# The line kernel of deprotection: limits and scaling

**The statement and its premises.** An electron beam writes one long straight line at $x=0$ in a laterally unbounded resist film. It creates $N$ acid molecules per unit area of the plane $x=0$. The value of $N$ is proportional to the line dose and uniform along the line and through the film. The initial acid profile is Gaussian with variance $\sigma^2$. During a bake of duration $t$, the acid concentration $h$ and the protected fraction $m$, initially 1, obey

$$\partial_t h=D\,\partial_x^2h-\kappa h,\qquad \partial_t m=-khm,$$

with constant diffusivity $D$, loss rate $\kappa$ and reaction coefficient $k$. Development removes resist wherever $E=-\ln m$ exceeds a fixed threshold $E_c$. Unless a comment restores them, $\sigma=\kappa=0$. Then $E=kNt\,K$, with

$$K(x,t)=\frac{e^{-x^2/4Dt}}{\sqrt{\pi Dt}}-\frac{|x|}{2Dt}\,\operatorname{erfc}\frac{|x|}{\sqrt{4Dt}}.$$

**At "kernel": the linear quantity is the exponent.** The rate equation gives $E=k\int_0^t h\,dt'$. Here $h=NG$, with $G=e^{-x^2/4Dt}/\sqrt{4\pi Dt}$. The function $F=tK$ satisfies $\partial_tF=G$ and vanishes as $t\to0$, so

$$K=\frac1t\int_0^tG(x,t')\,dt'.$$

As an average of normalised Gaussians, $K$ has unit area. The exponents of several lines add, and the deprotected fraction follows from their sum as $1-e^{-E}$.

**At the variance: why it is halved.** Each instant contributes a Gaussian of variance $2Dt'$ with equal weight. The average is $Dt$, half the variance $2Dt$ of the final acid distribution.

**At the cusp: it records the source.** Integrating the diffusion equation over the bake gives

$$Dt\,\partial_x^2K=G(x,t)-\delta(x).$$

The delta function forces a jump in slope. Since $K$ is even, $\partial_xK(0^\pm)=\mp1/(2Dt)$.

**Counting the parameters.** Because $h\propto N$, the exponent contains $k$ and $N$ through the velocity $kN$. The six quantities $x,t,D,kN,\sigma,\kappa$ involve two dimensions and therefore form four groups. With $\ell=\sqrt{Dt}$,

$$u=\frac{|x|}{2\ell},\qquad A=\frac{kNt}{\ell},\qquad s=\frac{\sigma}{\ell},\qquad \lambda=\kappa t.$$

For $s=\lambda=0$,

$$E=Af(u),\qquad f(u)=\ell K=\frac{e^{-u^2}}{\sqrt\pi}-u\operatorname{erfc}u.$$

The peak $E(0)=A/\sqrt\pi=kN\sqrt{t/\pi D}$ and the width both grow as $\sqrt t$.

**Distance: core and tail.** The power series and the asymptotic series of $\operatorname{erfc}$ give

$$f=\frac1{\sqrt\pi}-u+\frac{u^2}{\sqrt\pi}+O(u^4)\qquad(u\ll1),$$

$$f=\frac{e^{-u^2}}{2\sqrt\pi\,u^2}\left[1-\frac{3}{2u^2}+O(u^{-4})\right]\qquad(u\gg1).$$

The ratio $K/G=\int_0^1\tau^{-1/2}e^{-u^2(1/\tau-1)}\,d\tau$, with $\tau=t'/t$, decreases monotonically. It starts at 2, crosses 1 at $u=$ 0.433, and falls as $u^{-2}$ in the tail.

Since $f'=-\operatorname{erfc}u<0$, there is a single half-maximum point, $u_h=$ 0.350. The full width at half maximum is 1.40 $\ell$, against 2.35 $\ell$ for a Gaussian of the same variance.

**Amplitude: when the deprotected fraction has the shape of the kernel.** For $A\ll1$, $1-m=Af-A^2f^2/2+O(A^3)$. Dividing its second moment by its area gives the variance

$$\ell^2\left[1+cA+O(A^2)\right],\qquad c=2\int_0^\infty(1-4u^2)f^2\,du,$$

with $c=$ 0.101. Saturation thus broadens the profile at first order in dose. The crossover is $E(0)=1$, or $A=\sqrt\pi$. For larger $A$, the central deprotection approaches 1 with the remainder $e^{-A/\sqrt\pi}$.

**Dose: what the developed width measures.** A line first opens when $E(0)=E_c$, that is, at

$$N_0=\frac{E_c}{k}\sqrt{\frac{\pi D}{t}}.$$

For $r=N/N_0>1$ its width is $w=4\ell u$, where $f(u)=1/(\sqrt\pi\,r)$. Both $k$ and $E_c$ have dropped out. Near threshold, put $\epsilon=1-1/r$. The core expansion reads $\epsilon=\sqrt\pi\,u-u^2+\dots$, and inversion gives

$$w=\frac{4\ell}{\sqrt\pi}\left[\epsilon+\frac{\epsilon^2}{\pi}+O(\epsilon^3)\right].$$

At large dose, put $L=\ln(r/2)$. The tail expansion reads $u^2+\ln u^2=L+O(u^{-2})$, and one iteration gives

$$w=4\ell\sqrt{L-\ln L+O(L^{-1}\ln L)}.$$

The two truncated forms have equal and opposite errors at $r=$ 6.2, which marks their crossover. At $r=2$ the edge lies where $E$ is half its peak. The developed width then equals the full width at half maximum of $K$, whatever the saturation of $1-m$.

**Beam width: the cusp is rounded.** An initial Gaussian equals a line source that has already diffused for $t_0=\sigma^2/2D$. Hence

$$K_\sigma=\frac{F(x,t+t_0)-F(x,t_0)}{t},$$

with variance $\sigma^2+\ell^2$. Its peak, relative to that of $K$, is

$$P=\sqrt{1+\frac{s^2}{2}}-\frac{s}{\sqrt2}=\begin{cases}1-\dfrac{s}{\sqrt2}+\dfrac{s^2}{4}+\dots,&s\ll1,\\ \dfrac{1}{\sqrt2\,s}\left(1-\dfrac1{2s^2}+\dots\right),&s\gg1.\end{cases}$$

The leading terms cross at $s=1/\sqrt2$, and the two contributions to the variance are equal at $s=1$.

For small $s$, the profile at fixed $x\ne0$ changes by $O(s^2)$, while the half-maximum level of $\ell K_\sigma$ drops by $s/(2\sqrt{2\pi})$. Dividing this drop by the slope $\operatorname{erfc}u_h$ gives the full width at half maximum,

$$w_{1/2}=\ell\left[4u_h+\sqrt{\frac2\pi}\,\frac{s}{\operatorname{erfc}u_h}+O(s^2)\right].$$

A narrow beam therefore changes this width at first order in $s$, and the root-mean-square (rms) width at second order.

The central curvature is now finite:

$$\partial_x^2K_\sigma(0)=\frac{G(0,t+t_0)-G(0,t_0)}{\ell^2}\simeq-\frac{1}{\sqrt{2\pi}\,\sigma\ell^2}\qquad(s\ll1).$$

Measure $r$ and $\epsilon$ from the opening dose of this profile. Its parabolic top gives $w^2\simeq8\sqrt2\,\sigma\ell\,\epsilon$ for $\epsilon\ll s\ll1$. This square-root onset meets the linear law $w\simeq4\ell\epsilon/\sqrt\pi$ at $\epsilon=\pi s/\sqrt2$.

**Acid loss: the blur saturates.** For $\sigma=0$ and $\kappa>0$, the exponent is $E=kNF_\kappa$, where

$$F_\kappa=\int_0^te^{-\kappa t'}G\,dt'=\frac{e^{-|x|/\Lambda}\operatorname{erfc}(u-\sqrt\lambda)-e^{|x|/\Lambda}\operatorname{erfc}(u+\sqrt\lambda)}{4\sqrt{D\kappa}}$$

and $\Lambda=\sqrt{D/\kappa}$. The closed form vanishes as $t\to0$, and its time derivative returns the integrand. As $\lambda\to\infty$ at fixed $x$, the normalised kernel becomes $e^{-|x|/\Lambda}/2\Lambda$, which retains a cusp.

Averaging $2Dt'$ with the weight $e^{-\kappa t'}$ gives the variance

$$V=2\ell^2\left(\frac1\lambda-\frac1{e^\lambda-1}\right)=\begin{cases}\ell^2\,(1-\lambda/6+\dots),&\lambda\ll1,\\2\Lambda^2\,(1-\lambda e^{-\lambda}+\dots),&\lambda\gg1.\end{cases}$$

The leading terms cross at $\lambda=2$. Uniform loss leaves the variance of the final acid distribution at $2\ell^2$, so the ratio of the two variances goes from $1/2$ at small $\lambda$ to $1/\lambda$ at large $\lambda$.

With both beam width and loss, the same shift of the time origin gives

$$E=kNe^{\kappa t_0}\left[F_\kappa(x,t+t_0)-F_\kappa(x,t_0)\right],$$

with variance $\sigma^2+V$.

**Numbers for a single-line exposure.** Take a bake of 60 s and a model resist with assumed values $D=$ 5 nm²/s, $k=$ 10 nm³/s and $E_c=$ 0.7. All the following results belong to this model. For $\sigma=\kappa=0$, $\ell=$ 17.3 nm and $N_0=$ 0.0358 nm⁻². The developed widths follow; the large-dose form requires $r>2$.

| $r$ | $w$ from $f$ (nm) | Near-threshold form (nm) | Large-dose form (nm) |
|---|---|---|---|
| 1.1 | 3.66 | 3.66 | – |
| 2 | 24.2 | 22.7 | – |
| 10 | 66.7 | 45.3 | 73.8 |
| 100 | 111 | 50.9 | 111 |

Now add an assumed beam width $\sigma=$ 3 nm and an assumed loss rate $\kappa=$ 0.005 s⁻¹, so that $s=$ 0.173 and $\lambda=$ 0.300. The bake time lies between the beam crossover $\sigma^2/D=$ 1.80 s and the loss crossover $2/\kappa=$ 400 s.

Suppose the width $w_{1/2}$, measured at twice the opening dose, is read as that of a Gaussian of variance $2D_{\rm app}t$. This defines the apparent diffusivity $D_{\rm app}=w_{1/2}^2/(16t\ln2)$.

| Case | rms width of $E$ (nm) | $w_{1/2}$ (nm) | $D_{\rm app}/D$ |
|---|---|---|---|
| Line source, no loss | 17.3 | 24.2 | 0.176 |
| Finite beam, no loss | 17.6 | 28.5 | 0.243 |
| Finite beam with loss | 17.1 | 27.1 | 0.220 |

The beam raises the rms width by 1.5% and $w_{1/2}$ by 17%. The Gaussian reading underestimates $D$ in all three cases. For the line source it does so by a factor of 5.67, of which 2 comes from the time average of the variance and 2.83 from the non-Gaussian shape of the kernel.

The distance $x$ runs outward from the centre of the line in the plot, which shows one half of the even profile $E/A$ for the three cases, with $\ell=$ 17.3 nm and, where present, $\sigma=$ 3 nm and $\lambda=$ 0.300. The line-source profile leaves its cusp at $E/A=1/\sqrt\pi$ with a finite slope, and it is taller and narrower at half maximum than the Gaussian of the same area and variance. The beam rounds the cusp and lowers the peak by 11.5%, and acid loss lowers the whole profile further.

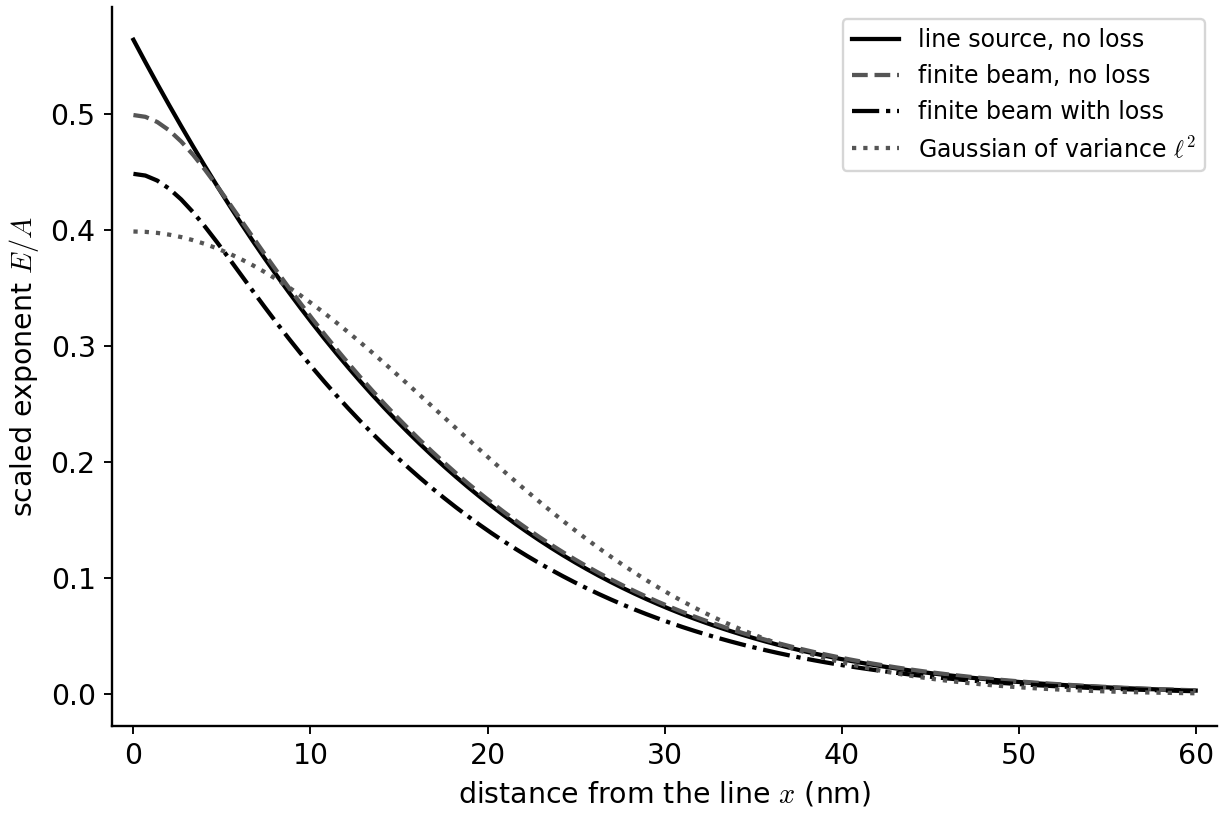

